## How much heat leaves a local wire through its end contact?

**Question.** My tungsten local wire lies on a dielectric and ends at a contact via. Heat is fed in uniformly along its length. I was told that the via takes the fraction $\tanh(L/s)/(L/s)$, with $s=\sqrt{k_m t h/k_d}$. Is there a tiny network, solvable by hand, that shows where this comes from?

**Answer.** Yes: two cells suffice. They give a $\tanh$ law exactly, and refining the cells turns it into yours.

**Premises.** The state is steady. The wire has length $L$, width $w$, thickness $t$ and conductivity $k_m$, and its temperature varies along its length alone. Heat leaks straight down through a dielectric of thickness $h$ and conductivity $k_d$. The substrate and the ideal via are both at temperature rise zero. All other surfaces, including the far end, are insulated.

### Two cells

Cut the wire into halves of length $a=L/2$, each with its temperature at its centre and fed with heat $Q=P/2$, where $P$ is the total. Define

$$G=\frac{k_m w t}{a},\qquad g=\frac{k_d w a}{h},\qquad r=\frac gG=\left(\frac{L}{2s}\right)^2 .$$

$G$ links the two centres, and $g$ links each centre to the substrate. The via is half a cell from centre 1, so that link is $2G$. The heat balances are

$$(3+r)T_1-T_2=\frac QG,\qquad -T_1+(1+r)T_2=\frac QG ,$$

with the solution

$$T_1=\frac QG\,\frac{2+r}{2+4r+r^2},\qquad T_2=\frac QG\,\frac{4+r}{2+4r+r^2}.$$

The via receives $2GT_1$ out of $2Q$. With $\theta$ defined by $2\sinh(\theta/2)=\sqrt r$, its share is

$$f_2=\frac{2+r}{2+4r+r^2}=\frac{\tanh 2\theta}{2\sinh\theta}.$$

### From two cells to the continuous wire

For $N$ cells, set $a=L/N$ and $Q=P/N$, so that $2\sinh(\theta/2)=L/(Ns)$. The deficit $u_n=Q/g-T_n$ obeys $u_{n+1}+u_{n-1}=2\cosh\theta\,u_n$. The insulated end requires $u_{N+1}=u_N$. The via link is reproduced by a fictitious $T_0=-T_1$, so $u_0+u_1=2Q/g$. Hence

$$u_n=\frac Qg\,\frac{\cosh[(N+\tfrac12-n)\theta]}{\cosh(N\theta)\cosh(\theta/2)} .$$

The via heat is $G(u_0-u_1)=Q\tanh(N\theta)/\sinh\theta$. Dividing by $NQ$ gives

$$f_N=\frac{\tanh N\theta}{N\sinh\theta}\;\xrightarrow{N\to\infty}\;f=\frac{\tanh(L/s)}{L/s},$$

because $N\theta$ and $N\sinh\theta$ both tend to $L/s$.

### Numbers

Take a model metal wire with assumed conductivities $k_m=$ 60 W/(m K) and $k_d=$ 1 W/(m K); the results belong to this model, not to tungsten. Let $L=$ 500 nm, $w=$ 20 nm, $t=$ 40 nm, $h=$ 60 nm and $P=$ 10⁻⁶ W. Then $s=$ 379 nm and $L/s=$ 1.32. The two-cell temperature rises are $T_1=$ 1.62 K and $T_2=$ 2.94 K.

| Model | Fraction into via |
|---|---|
| 1 cell | 0.535 |
| 2 cells | 0.620 |
| 8 cells | 0.655 |
| Continuous wire | 0.657 |

Two cells put the via's share below the continuous value here. The short-wire expansions show the same direction:

$$f_2=1-\frac38\left(\frac Ls\right)^2+\dots,\qquad f=1-\frac13\left(\frac Ls\right)^2+\dots$$

So the two-cell network has the same competition between via and dielectric, with a slightly different leakage coefficient: $3/8$ instead of $1/3$.

The two-cell curve stays close to the continuous one for short wires and drops further below it as the wire gets longer. Plotted is the fraction of the heat entering the via against $L/s$, the only parameter it depends on, for one cell, two cells and the continuous wire. The vertical line marks the model wire above, at $L/s=$ 1.32, where the second cell has already removed most of the one-cell error.

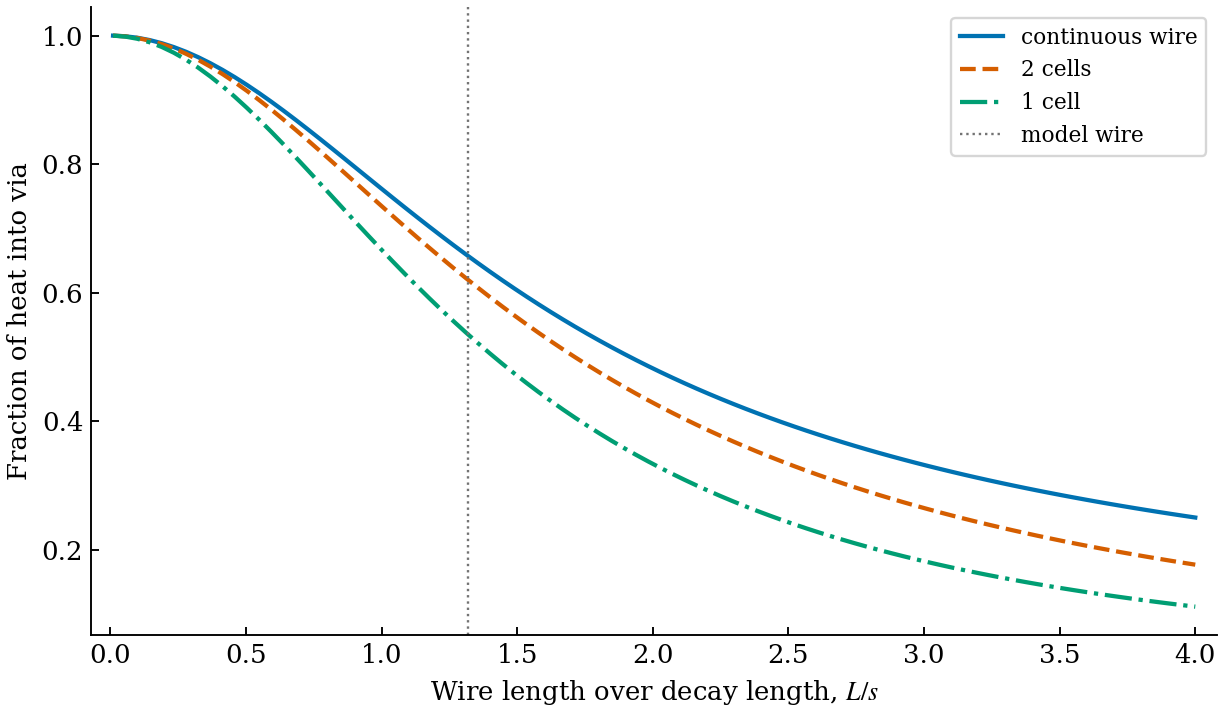

